\section*{Response of run-to-run dose control to changed conditions}

\subsection*{Question (35 marks)}

After scanner maintenance, the linewidth of a resist pattern has a constant offset from its target. An integral controller corrects the exposure dose after every lot. Start-up control uses the gain $g=1$. The model system has an assumed true-to-model dose sensitivity ratio $r=1$, an assumed white lot-to-lot linewidth noise of standard deviation $\sigma=0.5$ nm, and an assumed initial offset $m_0=4$ nm.

Derive the steady-state variance of the linewidth error and the stability condition. Then predict the sign and size of the response to each change below, first by reasoning and then by calculation. Each change is made separately from the baseline.

\begin{enumerate}
\item[(a)] The sensitivity ratio rises to an assumed $r=1.3$.
\item[(b)] The sensitivity ratio falls to an assumed $r=0.7$.
\item[(c)] The gain is lowered to $g=0.4$.
\item[(d)] The white noise arises in the linewidth gauge instead of in the printed line, with the same $\sigma$.
\item[(e)] The sensitivity ratio rises to an assumed $r=2.2$.
\end{enumerate}

\subsection*{Model and general result (8 marks)}

Lots are numbered $k=0,1,2,\dots$, and lot 0 is exposed before any correction. Let $u_k$ be the dose, $b\neq0$ the dose sensitivity in the controller's model, and $rb$ the true sensitivity. The linewidth responds linearly to dose, the dose is not bounded, and each lot is measured before the next is exposed. The linewidth error is
\begin{equation}
e_k=x_k+w_k ,
\end{equation}
where $x_k$ is the part set by the dose and the constant maintenance shift. The noise terms $w_k$ have zero mean and variance $\sigma^2>0$, and are mutually uncorrelated. The controller applies
\begin{equation}
u_{k+1}=u_k-\frac{g}{b}\,e_k .
\end{equation}
A dose step changes the linewidth by $rb$ times that step. With $\lambda=gr$ and $q=1-\lambda$, this gives
\begin{equation}
x_{k+1}=x_k-\lambda e_k=q\,x_k-\lambda w_k .
\end{equation}
Starting from $x_0=m_0$, repeated substitution yields, for $k\ge1$,
\begin{equation}
x_k=q^k m_0-\lambda\sum_{j=0}^{k-1}q^{\,k-1-j}w_j .
\end{equation}
The mean error is therefore $m_k=q^k m_0$. The sum contains noise from earlier lots, so $x_k$ and $w_k$ are uncorrelated and their variances add. Since $1-q^2=\lambda(2-\lambda)$, the geometric sum gives, for $\lambda\neq2$,
\begin{equation}
V_k=\operatorname{Var}(e_k)=\sigma^2\left[1+\frac{\lambda}{2-\lambda}\left(1-q^{2k}\right)\right].
\end{equation}

Stability means that every initial offset decays to zero and the variance tends to a finite limit. The offset decays if and only if $|q|<1$, which is the condition
\begin{equation}
0<gr<2 .
\end{equation}
Under this condition $q^{2k}\to0$, so the variance also converges:
\begin{equation}
V_\infty=\frac{2\sigma^2}{2-gr}.
\end{equation}

At the baseline, $\lambda=1$ and $q=0$. The offset vanishes from lot 1 onward, and the error becomes $e_{k+1}=w_{k+1}-w_k$. Two uncorrelated noise terms contribute equally, so $V_\infty=2\sigma^2$. The standard deviation is $0.707$ nm, compared with $0.5$ nm at fixed dose.

\subsection*{Reasoning rule for a changed loop}

Write $\lambda=1+\delta$ with $|\delta|<1$. The error then obeys
\begin{equation}
e_{k+1}=-\delta e_k+w_{k+1}-w_k .
\end{equation}
The old error $e_k$ contains $w_k$, so their covariance is $\sigma^2$. For $\delta>0$, the terms $-\delta e_k$ and $-w_k$ reinforce each other. For $\delta<0$, they partly cancel. In the steady state,
\begin{equation}
V_\infty=2\sigma^2+2\delta\sigma^2+\delta^2V_\infty .
\end{equation}
To first order in $\delta$, the relative variance change is therefore $\delta$. Solving the equation gives the full change relative to the baseline:
\begin{equation}
\frac{V_\infty}{2\sigma^2}-1=\frac{\delta}{1-\delta}.
\end{equation}
A rise in $\lambda$ thus increases the variance by a fraction larger than $\delta$. A fall decreases it by a fraction smaller than $|\delta|$.

The relative steady-state variance $V_\infty/(2\sigma^2)$ is plotted against $\lambda=gr$, together with its first-order estimate $1+\delta=\lambda$; neither depends on the value of $\sigma$. The two curves touch at the baseline, and the full result lies above the estimate on both sides. It steepens as $\lambda$ rises towards the stability limit at 2.

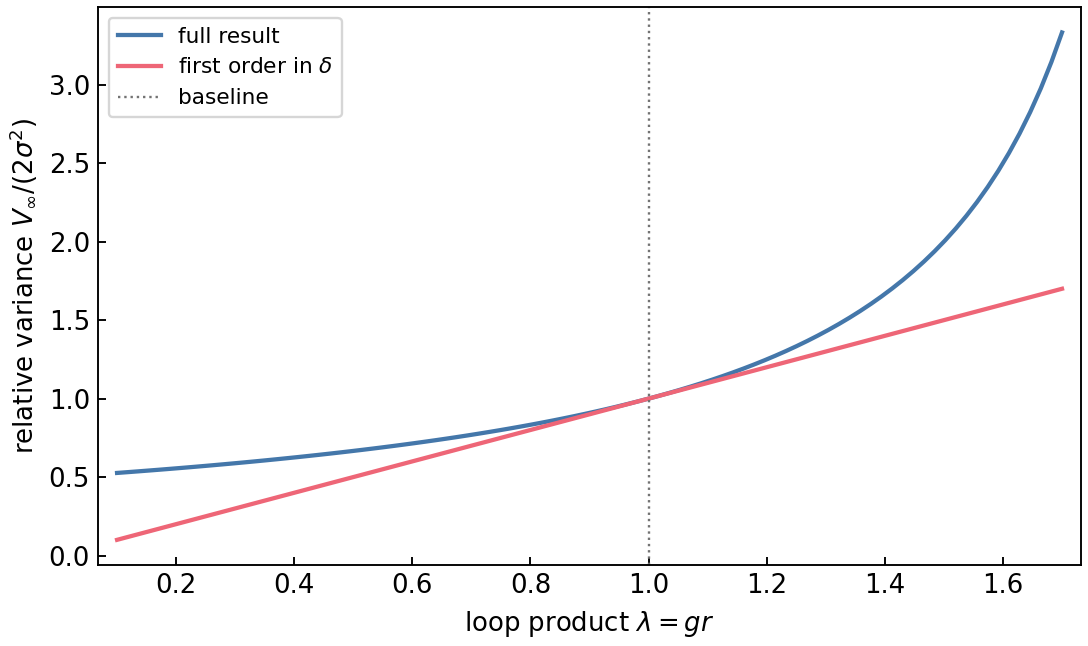

\subsection*{(a) Greater true sensitivity (5 marks)}

\textbf{Reasoning.} The line responds more strongly to dose than the controller assumes, so every correction overshoots. Here $\delta=0.300$ is positive. The variance must rise, by more than $30\,\%$. The initial offset must change sign at lot 1.

\textbf{Calculation.} The variance factor is
\begin{equation}
\frac{V_\infty}{\sigma^2}=\frac{2}{2-1.3}=2.86.
\end{equation}
This is an increase of $42.9\,\%$ over the baseline variance. The standard deviation rises from $0.707$ nm to $0.845$ nm. The mean offset at lot 1 is $qm_0=-1.20$ nm, and its magnitude decreases by the factor $|q|=0.300$ at each further lot.

\subsection*{(b) Smaller true sensitivity (5 marks)}

\textbf{Reasoning.} Each correction now falls short. Less of the preceding lot's noise is transferred into the next linewidth, and by the rule above the variance must fall. Because $\delta=-0.300$, the fractional decrease must be smaller than $30\,\%$. Part of the initial offset remains at lot 1 with its original sign.

\textbf{Calculation.} The variance factor is
\begin{equation}
\frac{V_\infty}{\sigma^2}=\frac{2}{2-0.7}=1.54.
\end{equation}
The variance decreases by $23.1\,\%$, and the standard deviation becomes $0.620$ nm. The mean offset at lot 1 is $1.20$ nm.

The departures of $r$ from 1 in (a) and (b) have equal magnitude and opposite sign. They leave offsets of equal magnitude, but their variance changes do not cancel. With $d=|\delta|$, the mean of the two variance factors is
\begin{equation}
\frac12\left(\frac{2}{1-d}+\frac{2}{1+d}\right)=\frac{2}{1-d^2}=2.20,
\end{equation}
which exceeds the baseline factor 2.

\subsection*{(c) Lower controller gain (7 marks)}

\textbf{Reasoning.} Gain and sensitivity ratio enter through their product, so lowering $g$ at $r=1$ acts on the variance as lowering $r$ at $g=1$ does. The steady-state variance must fall. The mean offset, which the baseline removes in one correction, now decays over several lots. The response of the total squared error must therefore change sign during start-up: it is positive while the offset dominates and negative in the steady state.

\textbf{Calculation.} With $\lambda=0.4$, the variance factor is $1.25$. The steady-state variance is $37.5\,\%$ below the baseline, and the standard deviation is $0.559$ nm.

The expected squared error at lot $k$ includes both offset and noise:
\begin{equation}
E(e_k^2)=q^{2k}m_0^2+\sigma^2\left[1+\frac{\lambda}{2-\lambda}\left(1-q^{2k}\right)\right].
\end{equation}
At lot 1, its square root is $2.46$ nm, against $0.707$ nm for the baseline. Equating the expected squared error to the baseline value $2\sigma^2$ gives the crossover index
\begin{equation}
k_*=\frac{1}{2\ln(1/q)}
\ln\frac{(2-\lambda)m_0^2-\lambda\sigma^2}{2(1-\lambda)\sigma^2}
=4.35.
\end{equation}
For the stated values, the coefficient of $q^{2k}$ in $E(e_k^2)$ is positive, so this quantity decreases with $k$. The lower gain gives the smaller expected squared error from lot $5$ onward.

\subsection*{(d) Noise in the gauge (5 marks)}

\textbf{Reasoning.} The controller receives the same sum $x_k+w_k$ whether $w_k$ belongs to the line or to the gauge. The dose sequence and the measured variance therefore stay unchanged. The printed line, however, no longer contains the current noise term $w_k$. Its true variance must fall.

\textbf{Calculation.} The true linewidth error is now $x_k$. Since $x_k$ and $w_k$ are uncorrelated,
\begin{equation}
\operatorname{Var}(x_\infty)=V_\infty-\sigma^2
=\frac{gr}{2-gr}\,\sigma^2 .
\end{equation}
For $gr=1$, this equals $\sigma^2$. The true linewidth variance is halved from $2\sigma^2$, and its standard deviation falls from $0.707$ nm to $0.5$ nm. The measured variance remains $2\sigma^2$.

At fixed dose, gauge noise would leave the true linewidth variance at zero. The remaining variance is thus produced by dose corrections that respond to gauge noise.

\subsection*{(e) Sensitivity beyond the stability limit (5 marks)}

\textbf{Reasoning.} The product $gr=2.2$ exceeds 2. A correction reverses the offset and leaves it larger than before. The mean error must alternate in sign and grow, and the noise variance must grow with it. The steady-state formula does not apply, because its condition $0<gr<2$ is violated.

\textbf{Calculation.} Here $q=-1.20$, so the magnitude of the mean offset grows by the factor $1.20$ per lot. At lot 5,
\begin{equation}
m_5=q^5m_0=-9.95\ \text{nm}.
\end{equation}
The finite-lot variance formula remains valid and gives a standard deviation of $3.81$ nm about this mean.

With the same sensitivity ratio, stability requires
\begin{equation}
0<g<\frac{2}{r}=0.909.
\end{equation}
The choice $g=1/r=0.455$ restores $gr=1$. It removes the mean offset after one correction and returns the steady-state variance to $2\sigma^2$.